Question: Which enthalpy does the slope of ln p against 1/T give for an associating alkyl?

I keep a trimethylaluminium bubbler between 20 and 40 °C and describe its vapour pressure by a straight line of ln p against 1/T. For a vapour with one kind of molecule I would read the enthalpy of vaporisation from the slope. I want to treat this vapour as a mixture of monomer, Al(CH₃)₃, and dimer, Al₂(CH₃)₆, and the proportions change with temperature. Is the slope then the enthalpy for making monomer, the one for making dimer, or an average? If it is an average, what are the weights, and does the changing composition add a term of its own? And is the answer per mole of aluminium or per mole of vapour?

Answer

The slope gives an average weighted by the mole fractions in the vapour:

  −R d ln p/d(1/T) = y₁H₁ + y₂H₂,  with H₂ = 2H₁ + H_dim.

It is an enthalpy per mole of vapour molecules, not per mole of aluminium. The changing composition adds no further term. The derivation follows, then some consequences and a worked case.

1. Premises and conventions

Write A for the formula unit Al(CH₃)₃. The index 1 denotes the monomer A and the index 2 the dimer A₂, both in the vapour. The index c denotes the condensed phase.

(a) One condensed phase of pure A is present over the whole temperature range. Its molecules may be associated among themselves, provided that this association is in equilibrium. Its chemical potential μ_c, enthalpy h_c and volume v_c are counted per mole of formula units A.

(b) The vapour is an ideal mixture of monomer, dimer and a carrier gas. The carrier gas neither dissolves in the condensed phase nor reacts.

(c) Monomer, dimer and condensed phase are in equilibrium at each temperature.

(d) The total pressure P, carrier gas included, is the same at all temperatures.

The partial pressures of monomer and dimer are p₁ and p₂. The vapour pressure of the alkyl is p = p₁ + p₂. The mole fractions refer to the alkyl vapour without the carrier gas:

  y₁ = p₁/p,  y₂ = p₂/p,  y₁ + y₂ = 1.

With h₁ and h₂ for the molar enthalpies of the two vapour species, three enthalpies of reaction are defined:

  A(c) → A(g):     H₁ = h₁ − h_c, per mole of monomer formed
  A(c) + A(c) → A₂(g):  H₂ = h₂ − 2h_c, per mole of dimer formed
  A(g) + A(g) → A₂(g):  H_dim = h₂ − 2h₁, per mole of dimer formed

They are not independent. Adding and subtracting 2h₁ in the second line gives

  H₂ = 2(h₁ − h_c) + (h₂ − 2h₁) = 2H₁ + H_dim.  (1)

The factor 2 appears because a mole of dimer takes two moles of A from the condensed phase. H_dim is negative when dimerisation releases heat.

2. The two equilibrium conditions

Let dξ₁ moles of monomer and dξ₂ moles of dimer form from the condensed phase at fixed T and P. The condensed phase loses dξ₁ + 2dξ₂ moles of A, so the Gibbs energy changes by

  dG = (μ₁ − μ_c) dξ₁ + (μ₂ − 2μ_c) dξ₂.

All three forms of A are present, so dξ₁ and dξ₂ can each have either sign, independently of each other. At the minimum of G both brackets must therefore vanish:

  μ₁ = μ_c,  μ₂ = 2μ_c.  (2)

Together these give μ₂ = 2μ₁, which is the condition for the gas reaction A + A ⇌ A₂. The dimerisation equilibrium is thus contained in (2) and need not be imposed again.

3. How each partial pressure depends on temperature

In an ideal gas mixture, with a fixed standard pressure p°,

  μᵢ = μᵢ°(T) + RT ln(pᵢ/p°),  i = 1, 2.

Inserting this in (2), which reads μᵢ = iμ_c, and dividing by RT gives

  R ln(pᵢ/p°) = i μ_c/T − μᵢ°/T.  (3)

Now the derivative of μ/T is needed. Use β = 1/T as the variable. At fixed pressure ∂μ/∂T = −s, where s is the molar entropy, and μ = h − Ts. Hence

  ∂(μ/T)/∂T = −s/T − μ/T² = −(Ts + μ)/T² = −h/T².

Since dβ = −dT/T², this becomes

  ∂(μ/T)/∂β = h.  (4)

Equation (4) applies to the condensed phase because P is fixed by premise (d). It applies to μᵢ° because p° is fixed. The molar enthalpy of an ideal gas does not depend on pressure, so the enthalpy belonging to μᵢ° is hᵢ itself.

Differentiating (3) with the help of (4) yields

  R d ln pᵢ/dβ = i h_c − hᵢ = −Hᵢ.

Written out for the two species:

  d ln p₁/dβ = −H₁/R,  d ln p₂/dβ = −H₂/R.  (5)

The enthalpies were not taken as constant. If they vary with temperature, (5) holds with their values at the temperature in question.

The signs and the factor 2 can be checked against the gas reaction. Its equilibrium constant is K = p₂p°/p₁². From (5) and (1),

  d ln K/dβ = −H₂/R + 2H₁/R = −H_dim/R,

which is the van 't Hoff equation for A + A ⇌ A₂.

4. The slope of the total vapour pressure

The pressures add, not their logarithms. So differentiate p = p₁ + p₂ and use dpᵢ/dβ = pᵢ d ln pᵢ/dβ:

  dp/dβ = −(p₁H₁ + p₂H₂)/R.

Division by p turns pᵢ/p into yᵢ. Multiplication by −R then gives the result, with the name H_app for the apparent enthalpy:

  H_app ≡ −R d ln p/d(1/T) = y₁H₁ + y₂H₂.  (6)

With (1) and y₁ = 1 − y₂ the same result reads

  H_app = (1 + y₂)H₁ + y₂H_dim.  (7)

For a purely monomeric vapour (y₂ = 0) it reduces to H₁. For a purely dimeric one (y₂ = 1) it reduces to 2H₁ + H_dim.

Nothing was held constant in the composition when p was differentiated. The shift between monomer and dimer is already contained in the different slopes of p₁ and p₂. A separate term for it would count it twice.

5. Per mole of what?

Let n₁ moles of monomer and n₂ moles of dimer evaporate into carrier gas at the same T and P, in the proportion y₁ : y₂. Ideal mixing adds no enthalpy, so the heat taken up is n₁H₁ + n₂H₂. Divided by the n₁ + n₂ moles of molecules, this is H_app.

The same vapour contains n₁ + 2n₂ moles of aluminium. The heat per mole of aluminium is therefore

  H_Al = H_app/(y₁ + 2y₂) = H_app/(1 + y₂).  (8)

For a purely dimeric vapour it is half the value read from the slope.

The supply of aluminium has a slope of its own. The amount of aluminium per volume of gas is p_Al/(RT), where p_Al = p₁ + 2p₂. Differentiating p_Al with (5) gives

  −R d ln p_Al/d(1/T) = (p₁H₁ + 2p₂H₂)/(p₁ + 2p₂).  (9)

Here the weights are the fractions of the aluminium carried by each species. In (6) they are the fractions of the molecules.

6. Does the plot stay straight?

From (5) and (6), the monomer fraction changes as

  dy₁/dβ = y₁(d ln p₁/dβ − d ln p/dβ) = −y₁(H₁ − H_app)/R.

Since H₁ − H_app = y₂(H₁ − H₂), and dβ = −dT/T²,

  dy₁/dT = y₁y₂(H₁ − H₂)/(RT²).  (10)

By (1), H₁ − H₂ = −H_dim − H₁. The saturated vapour therefore becomes richer in monomer on heating if −H_dim exceeds H₁, and richer in dimer if −H_dim is smaller than H₁. An exothermic dimerisation alone does not settle the direction, because heating also raises the total vapour pressure.

Now add the premise that H₁ and H₂ do not depend on temperature. Differentiating H_app = H₂ + y₁(H₁ − H₂) and inserting (10) gives

  dH_app/dT = y₁y₂(H₁ − H₂)²/(RT²) ≥ 0.  (11)

The square removes the sign. Under this premise the apparent enthalpy rises with temperature in either case, as long as both species are present and H₁ ≠ H₂. The plot of ln p against 1/T is then convex.

A line drawn through two points, at T_A and at the higher T_B, has the apparent enthalpy

  H_fit = R ln(p_B/p_A)/(1/T_A − 1/T_B).  (12)

Integrating (6) from 1/T_B to 1/T_A shows that H_fit is the mean of H_app over that interval of 1/T. By (11) it lies between the values at the two ends.

7. A closed vessel without carrier gas

If the alkyl is alone in the vessel, premise (d) fails: the pressure on the condensed phase is p itself and changes with temperature. Since ∂μ_c/∂P = v_c at fixed T, equation (4) for the condensed phase gains a term:

  d(μ_c/T)/dβ = h_c + (v_c/T) dp/dβ.

Carrying this through (3) gives

  R d ln pᵢ/dβ = −Hᵢ + i(v_c/T) dp/dβ.

Multiply by yᵢ and add the two species. On the left Σ yᵢ d ln pᵢ/dβ = d ln p/dβ, and on the right Σ i yᵢ = 1 + y₂. With dp/dβ = p d ln p/dβ, collecting the terms in d ln p/dβ gives

  −R (d ln p/dβ)(1 − δ) = y₁H₁ + y₂H₂,  δ = (1 + y₂)p v_c/(RT).  (13)

The slope is thus larger than the average in (6) by the factor 1/(1 − δ), for δ between 0 and 1. Setting δ = 0, which means leaving out the volume of the condensed phase, brings back (6).

8. A worked case between 20 and 40 °C

Take a model trimethylaluminium source with a single liquid phase, under carrier gas at a total pressure of 100 kPa. The following parameters are assumed, so the results belong to the model and are not measured properties of the compound:

  H₁ = 60 kJ/mol (assumed, independent of T)
  H_dim = −80 kJ/mol (assumed, independent of T)
  p₁ = 40 Pa at 30 °C (assumed)
  p₂ = 2000 Pa at 30 °C (assumed)

Equation (1) gives

  H₂ = 2H₁ + H_dim = 40 kJ/mol.

With constant enthalpies, (5) integrates to

  pᵢ(T) = pᵢ(T_M) exp[−(Hᵢ/R)(1/T − 1/T_M)],

where T_M = 303.15 K is the reference temperature. The ends of the range are T_A = 293.15 K and T_B = 313.15 K. The partial pressures, the monomer fraction y₁ = p₁/(p₁ + p₂) and the apparent enthalpy from (6) are:

  At 20 °C: p₁ = 17.8 Pa, p₂ = 1160 Pa, y₁ = 0.0150, H_app = 40.30 kJ/mol

  At 30 °C: p₁ = 40 Pa, p₂ = 2000 Pa, y₁ = 0.0196, H_app = 40.39 kJ/mol

  At 40 °C: p₁ = 85.5 Pa, p₂ = 3320 Pa, y₁ = 0.0251, H_app = 40.50 kJ/mol

In this model −H_dim exceeds H₁, so the monomer fraction rises on heating, as (10) requires. H_app rises as well, in agreement with (11).

The total vapour pressures at the two ends are p_A = 1182 Pa and p_B = 3405 Pa. The line through these two points gives, by (12),

  H_fit = 40.39 kJ/mol,

which lies between the two end values of H_app.

At 30 °C the heat per mole of aluminium follows from (8):

  H_Al = 40.39 kJ/mol / (1 + 0.9804) = 20.40 kJ/mol.

The slope of the aluminium pressure p_Al at the same temperature corresponds, by (9), to 40.20 kJ/mol.

How far apart do these three enthalpies lie at other vapour compositions? They are plotted against the dimer fraction y₂, with H₁ = 60 kJ/mol and H_dim = −80 kJ/mol held fixed. All three equal H₁ for pure monomer; the two slope enthalpies separate in mixtures and meet again at H₂ for pure dimer, where the heat per mole of aluminium is only half as large.

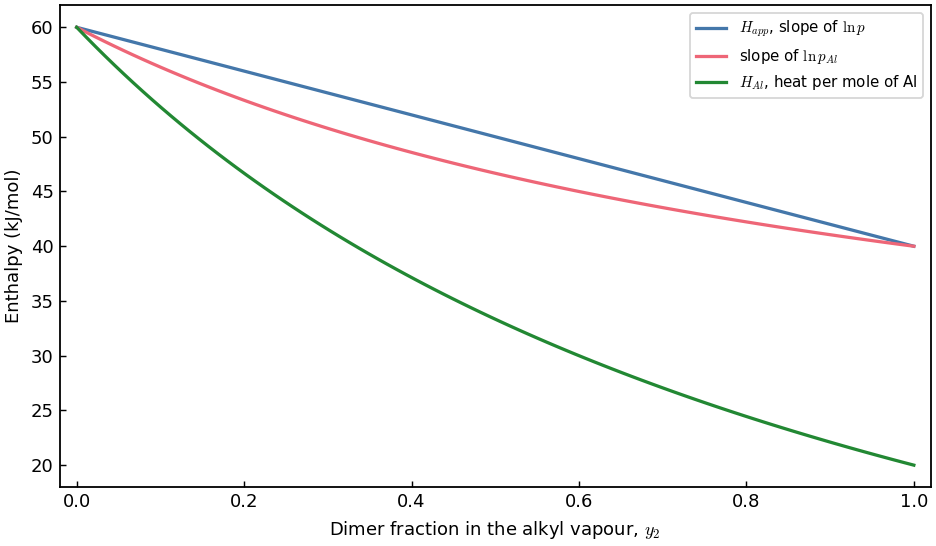

For the closed vessel of section 7, assume a liquid volume of v_c = 100 cm³ per mole of A, and the same enthalpies and partial pressures at 40 °C. Then δ = 2.6 × 10⁻⁴, and the slope exceeds the average in (6) by 0.026 %.

So a straight-line fit to this model source returns 40.39 kJ/mol per mole of vapour molecules. It is neither H₁ nor the heat per mole of aluminium, but the mean over the fitted interval of y₁H₁ + y₂H₂.